# Graded interfaces in an AlGaN/GaN Bragg mirror: coupling loss

## Model and conventions

- Growth runs towards $+z$. Period $P$, wavenumber $q=2\pi/P$. Nominal AlGaN layer: $-d/2<z<d/2$, with $d=P/2$.
- $f(z)$ is the Al fraction divided by its target in the AlGaN layer. The index is taken as linear in it: $n(z)=n_G-\Delta n\,f(z)$, with $\Delta n=n_G-n_A>0$.
- Fourier coefficient: $f_1=\frac1P\int_0^P f(z)\,e^{-iqz}\,dz$. If $f$ is a sum of identical layer profiles shifted by whole periods, the integral may be taken over one layer profile from $-\infty$ to $\infty$.
- Segregation has response length $l$; write $u=ql=2\pi l/P$.
- The mirror is lossless and embedded in a medium of its mean index $\bar n$. Design wavelength $\lambda=2\bar nP$, $k_0=2\pi/\lambda$, normal incidence.

**Coupling.** Write the field as $A\,e^{i\beta z}+B\,e^{-i\beta z}$ with $\beta=k_0\bar n=q/2$ and time factor $e^{-i\omega t}$. To first order in $\Delta n$, with $A''$, $B''$ and non-resonant terms dropped, the wave equation gives

$$A'=ik_0n_1B,\qquad B'=-ik_0n_1^*A,\qquad n_1=-\Delta n\,f_1 .$$

Hence $A''=\kappa^2A$ with $\kappa=k_0\Delta n|f_1|$. For length $L$ and $B(L)=0$, the reflectance is $\tanh^2(\kappa L)$. The phase of $f_1$ drops out of it.

**Abrupt reference.** For $d=P/2$, $f_1=1/\pi$. So $\kappa_0=2\Delta n/\lambda$, and $N$ periods give $\kappa_0L=N\Delta n/\bar n$.

## Wrong attempt (the result below is false)

Take abrupt supply steps first.

**W1.** "Segregation smears each interface outwards from the AlGaN layer":

$$f=\begin{cases}e^{(z+d/2)/l}, & z<-d/2\\ 1, & |z|<d/2\\ e^{-(z-d/2)/l}, & z>d/2\end{cases}$$

**W2.** Transform the derivative, one interface at a time:

$$iqP\,f_1=\frac{e^{iqd/2}}{1-iu}-\frac{e^{-iqd/2}}{1+iu}.$$

**W3.** With $qd/2=\pi/2$ the right side is $\dfrac{i}{1-iu}+\dfrac{i}{1+iu}=\dfrac{2i}{1+u^2}$. Since $qP=2\pi$,

$$\frac{\kappa}{\kappa_0}=\frac{1}{1+u^2}\qquad\textbf{(wrong)}$$

## Symptom

Integrate the profile of W1 over one layer:

$$\int_{-\infty}^{\infty}f\,dz=d+2l .$$

The supply amounts to $d$. The response is meant to delay aluminium, yet this profile creates an extra $2l$ per period. It also places aluminium at $z<-d/2$, in material grown before the supply was switched on.

## Faulty line

W1 fails at the lower interface. Its exponential points towards $-z$, while the one at the upper interface points towards $+z$. Growth has one direction, so both must point towards $+z$. In W2 the denominator $1-iu$ must therefore read $1+iu$.

## Mended derivation

**1. Response.** Let $p(z)$ be the supplied profile, scaled like $f$. A first-order lag along the growth direction reads

$$l\,\frac{df}{dz}+f=p(z).$$

A step up gives $1-e^{-(z+d/2)/l}$ above the lower interface. A step down gives a tail $e^{-(z-d/2)/l}$ above the upper one. Both lag towards $+z$.

**2. Content.** Integrate over one period. For periodic $f$ the derivative term vanishes, so $\int_0^P f\,dz=\int_0^P p\,dz$. The symptom is gone, and $\bar n$ keeps its design value.

**3. First harmonic.** Multiply by $e^{-iqz}/P$ and integrate by parts over one period:

$$(1+iu)\,f_1=p_1 .$$

**4. Linear grades.** Replace each supply step by a linear ramp of width $g\le P/2$, centred on the nominal interface. This equals averaging the abrupt profile over a window of width $g$, which multiplies its first harmonic by

$$S=\frac1g\int_{-g/2}^{g/2}e^{-iqt}\,dt=\frac{\sin(\pi g/P)}{\pi g/P}.$$

Thus $p_1=S/\pi$.

**5. Result.**

$$f_1=\frac{S}{\pi(1+iu)},\qquad \boxed{\frac{\kappa}{\kappa_0}=\frac{\sin(\pi g/P)}{\pi g/P}\;\frac{1}{\sqrt{1+(2\pi l/P)^2}}}$$

With $l=0$ the grade factor remains; with $g\to0$, the segregation factor.

**6. Phase.** The factor $1/(1+iu)$ has phase $-\arctan u$. The first harmonic is therefore displaced towards $+z$ by $\arctan(u)/q$. The wrong profile is symmetric about the layer centre and has no such displacement.

## Size of the error

The wrong segregation factor is the square of the right one:

$$\frac{\kappa_{\text{wrong}}}{\kappa_{\text{right}}}=\frac1{\sqrt{1+u^2}},$$

whatever the value of $g$. For $u\to0$ the losses are $u^2$ and $u^2/2$, so the slip doubles the segregation loss.

The wrong factor falls faster than the mended one, and the gap between them widens over the whole range shown: at $u=1$ the wrong factor is down to 1/2, the mended one only to 0.707. Both are plotted against $u=2\pi l/P$ for abrupt supply steps ($g\to0$); a ramp would multiply both curves by the same $S$.

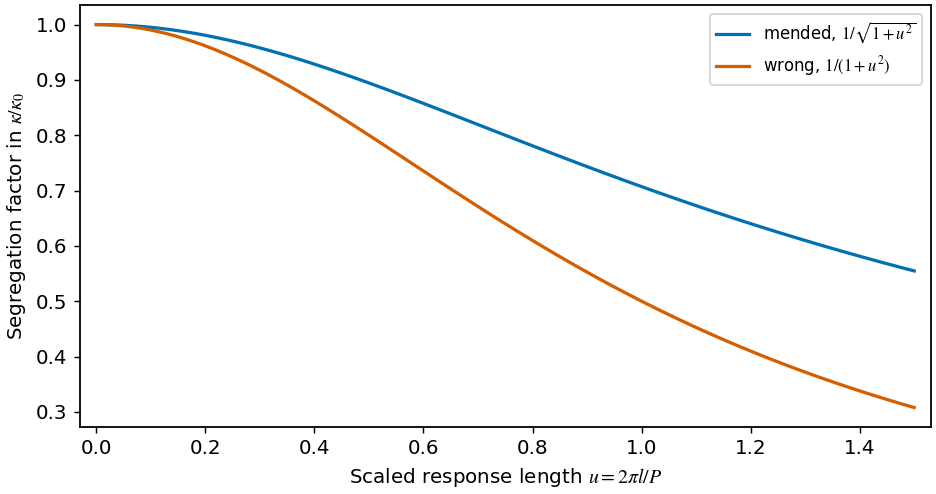

**Near-ultraviolet mirror.** Design wavelength 380 nm, photon energy 3.26 eV. This lies below the wurtzite GaN gap of 3.44 eV at 300 K (compiled value, Wing 2021); the model contains no absorption.

- Assumed indices: $n_G=$ 2.6 and $n_A=$ 2.45. These give $P=$ 75.2 nm.
- Assumed response length: $l=$ 5 nm, so $u=$ 0.418.
- Given ramp width: $g=$ 6 nm, so $S=$ 0.9896.
- Given number of periods: $N=$ 30, so $\kappa_0L=$ 1.78.

| Quantity | Wrong | Mended |
|---|---:|---:|
| Segregation factor | 0.852 | 0.923 |
| $\kappa/\kappa_0$, ramps included | 0.843 | 0.913 |
| $\kappa L$ | 1.50 | 1.63 |
| Peak reflectance | 0.820 | 0.857 |

In this model:

- The slip makes the coupling 7.7 % too small and the peak reflectance too low by 0.037.
- Its profile holds 27 % more aluminium than was supplied.
- To reach the mended $\kappa L$, the wrong formula asks for $N\sqrt{1+u^2}=$ 32.5 periods instead of 30.
- The mended first harmonic is displaced by 4.74 nm along the growth direction.